Dear colleague,

Suppose you etch a pore array for trench capacitors in n-type silicon and then repeat the run with one setting changed. Do the pores become wider or narrower, deeper or shallower, and does the capacitor gain area? I answer this for five changes at fixed etch time, first by reasoning and then by calculation, and afterwards for a change that develops during the run.

### Premises

The wafer is the anode in hydrofluoric acid. Light on its back supplies holes, and you adjust the light to hold a chosen current $j$ per unit of patterned wafer area. I assume the following.

1. One pore grows at each site of a square lattice of pitch $a$. All pores are alike, with a flat tip and a square cross-section whose side $d$ I call the diameter.
2. All current passes through the tips. The walls and the top face do not dissolve.
3. Every tip runs at the critical current density $j_{PS}$, which separates pore formation from electropolishing. This density refers to the pore cross-section, is set by the electrolyte at the tip, and is independent of $j$ and $a$.
4. Dissolving one atom passes on average $n$ elementary charges through the circuit, with the same $n$ in every run.

For the dependence on acid concentration $c$ and absolute temperature $T$ I take the model law

$$j_{PS}=j_{PS,0}\left(\frac{c}{c_0}\right)^{m}\exp\left[-\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],\tag{1}$$

with $m>0$ and $E_a>0$. Here $k_B$ is Boltzmann's constant, and the index 0 marks the reference run. Until the last section, $c$ and $T$ stay constant during a run.

### Two balances

A lattice cell receives the current $ja^2$, and its tip carries $j_{PS}d^2$. Equating the two gives the porosity $P$, the area fraction of the pores, and the diameter:

$$P=\frac{d^2}{a^2}=\frac{j}{j_{PS}},\qquad d=a\sqrt{\frac{j}{j_{PS}}}.\tag{2}$$

The wall between neighbours has thickness $w=a-d$, so the model requires $j<j_{PS}$.

A tip advancing at speed $v$ dissolves $\rho d^2v/M$ moles per unit time, where $\rho$ is the mass density and $M$ the molar mass. Faraday's law, with the Faraday constant $F$, gives $j_{PS}d^2=nF\rho d^2v/M$. The cross-section cancels:

$$v=\Omega\,j_{PS},\qquad \Omega=\frac{M}{nF\rho}.\tag{3}$$

The speed does not contain $j$. After a time $t$ the depth is $L=vt$, and the volume removed per unit wafer area is

$$PL=\Omega jt.\tag{4}$$

The top face and the pore bottom of a cell add up to $a^2$, and its side walls add $4dL$. I take the capacitance proportional to the total surface, hence to $1+S$, where

$$S=\frac{4dL}{a^2}=\frac{4\Omega jt}{d}=\frac{4\Omega t}{a}\sqrt{j\,j_{PS}}.\tag{5}$$

### The signs, by reasoning

**A. More current.** The tips cannot raise their current density, so they take up the extra current by widening. The depth stays the same, the walls become thinner, and $S$ grows with the perimeter.

**B. A warmer bath at the same current.** By (1), $j_{PS}$ rises, so a smaller tip carries the current of the cell. Faster chemistry therefore gives *narrower* pores, which are also deeper. The removed volume (4) is unchanged, and the same volume in narrower pores has more side wall, so $S$ rises.

**C. Weaker acid at the same current.** Now $j_{PS}$ falls and every sign of B is reversed. The pores are wider and shallower, and $S$ falls.

**D. A smaller pitch.** Neither $j$ nor $j_{PS}$ changes, so porosity and depth stay the same. Diameter and wall shrink in proportion to $a$. Each perimeter scales as $a$ and the number of pores per area as $1/a^2$, so $S$ rises as $1/a$.

**E. A warmer bath, with the current raised in proportion to $j_{PS}$.** The ratio in (2) is unchanged, and so are diameter and wall. Depth and $S$ grow in proportion to $j_{PS}$.

### The sizes, by calculation

The reference run has $a_0$ = 4 µm, $j_0$ = 16 mA/cm², $T_0$ = 293 K and $t$ = 3600 s, and the atomic mass is 28.09 amu. The assumed parameters are $j_{PS,0}$ = 40 mA/cm², $m$ = 1.5, $E_a$ = 0.35 eV, $n$ = 2.5 and $\rho$ = 2.3 g/cm³. All results below belong to this model of silicon and its electrolyte.

Equations (2) to (5) give $P_0$ = 0.40, $d_0$ = 2.53 µm, $w_0$ = 1.47 µm, $v_0$ = 20.3 nm/s, $L_0$ = 72.9 µm and $S_0$ = 46.1.

With the ratios $x=j/j_0$, $y=j_{PS}/j_{PS,0}$ and $s=a/a_0$, the response to a change of any size within $P<1$ is

$$\frac{P}{P_0}=\frac xy,\qquad \frac{d}{d_0}=s\sqrt{\frac xy},\qquad \frac{L}{L_0}=y,\qquad \frac{S}{S_0}=\frac{\sqrt{xy}}{s}.\tag{6}$$

By (1), warming by 10 K gives $y$ = 1.58, and lowering the concentration by 20 % gives $y$ = 0.716. The table lists the resulting changes in percent.

| Change | $P$ | $d$ | $w$ | $L$ | $S$ |
|---|---|---|---|---|---|
| A. Current up 20 % | +20 | +9.54 | −16.4 | 0 | +9.54 |
| B. Bath 10 K warmer | −36.7 | −20.4 | +35.2 | +58.0 | +25.7 |
| C. Concentration down 20 % | +39.8 | +18.2 | −31.3 | −28.4 | −15.4 |
| D. Pitch down 20 % | 0 | −20 | −20 | 0 | +25 |
| E. As B, with $x=y$ | 0 | 0 | 0 | +58.0 | +58.0 |

The relative change of capacitance is the last column multiplied by $S_0/(1+S_0)$ = 0.979. Among the five changes, B is the one that both gains area and thickens the walls. At fixed pitch $\Delta w=-\Delta d$, so the relative change of the wall is that of the diameter, reversed in sign and magnified by $d_0/w_0$ = 1.72.

For a small temperature drift at fixed current, (1) and (2) give

$$\frac{\partial\ln d}{\partial T}=-\frac{E_a}{2k_BT^2},$$

so at $T_0$ the diameter shrinks by 2.37 % per kelvin.

Rows A and C let you tell apart two causes of pores that come out too wide at the intended pitch. Excess current leaves the depth unchanged. A lowered $j_{PS}$ shortens the pores and leaves $d^2L$ unchanged.

The walls vanish at $P=1$. This point is reached by raising the current to $j_{PS,0}$, by diluting to $c/c_0=P_0^{1/m}$ = 0.543, or by cooling to the temperature $T^*$ given by

$$\frac1{T^*}=\frac1{T_0}+\frac{k_B}{E_a}\ln\frac1{P_0},$$

which is 275 K.

The wall thickness $w$ falls ever more steeply as the bath cools and reaches zero at $T^*$, where the pores are as wide as the pitch. The figure shows it against bath temperature together with the diameter $d$, the depth $L$ and the side-wall area $S$, each divided by its value at $T_0$ = 293 K, with current, concentration, pitch and etch time as in the reference run. Above $T_0$, where the curves cross, you see case B: narrower and deeper pores, thicker walls and more area.

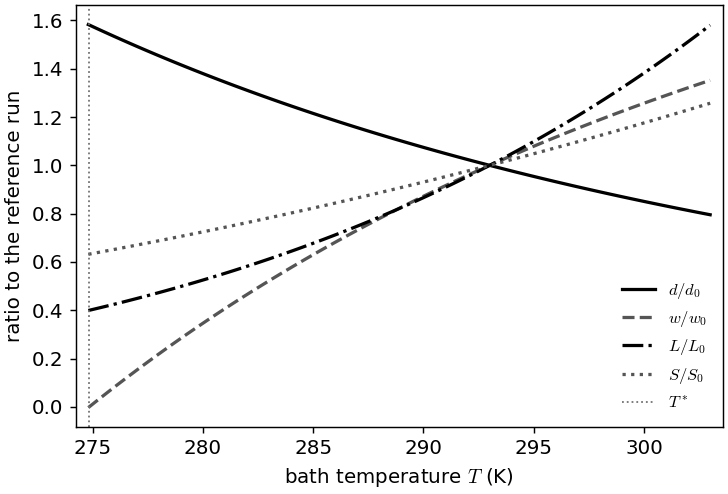

### A change during the run

Suppose the acid at the tips weakens with their depth $z$, so that $j_{PS}=j_{PS,0}(1-z/\ell)$ with an assumed length $\ell$ = 300 µm. Let the tip width follow (2) without delay; by premise 2, each level then keeps the width with which it was cut. From case C you should expect pores that slow down and widen towards the bottom.

At elapsed time $\tau$, equation (3) reads $\mathrm dz/\mathrm d\tau=v_0(1-z/\ell)$. With $z=0$ at the start and constant current $j_0$, the depth and the profile are

$$z(\tau)=\ell\left(1-e^{-v_0\tau/\ell}\right),\qquad d(z)=\frac{d_0}{\sqrt{1-z/\ell}},$$

valid while $P_0e^{v_0\tau/\ell}<1$. The run ends at a depth $L$ = 64.7 µm instead of 72.9 µm. The bottom diameter is 2.86 µm, which is 12.9 % more than at the mouth. The removed volume still obeys Faraday's law:

$$\int_0^L P\,\mathrm dz=-P_0\,\ell\ln\left(1-\frac L\ell\right)=P_0v_0t=\Omega j_0t.$$

To keep the walls straight, hold $j/j_{PS}$ constant by dimming the light so that

$$j(\tau)=j_0\,e^{-v_0\tau/\ell},$$

ending at 12.5 mA/cm². Because the tip speed does not depend on $j$, this ramp costs you no depth: the pores reach the same 64.7 µm, with the diameter 2.53 µm from top to bottom.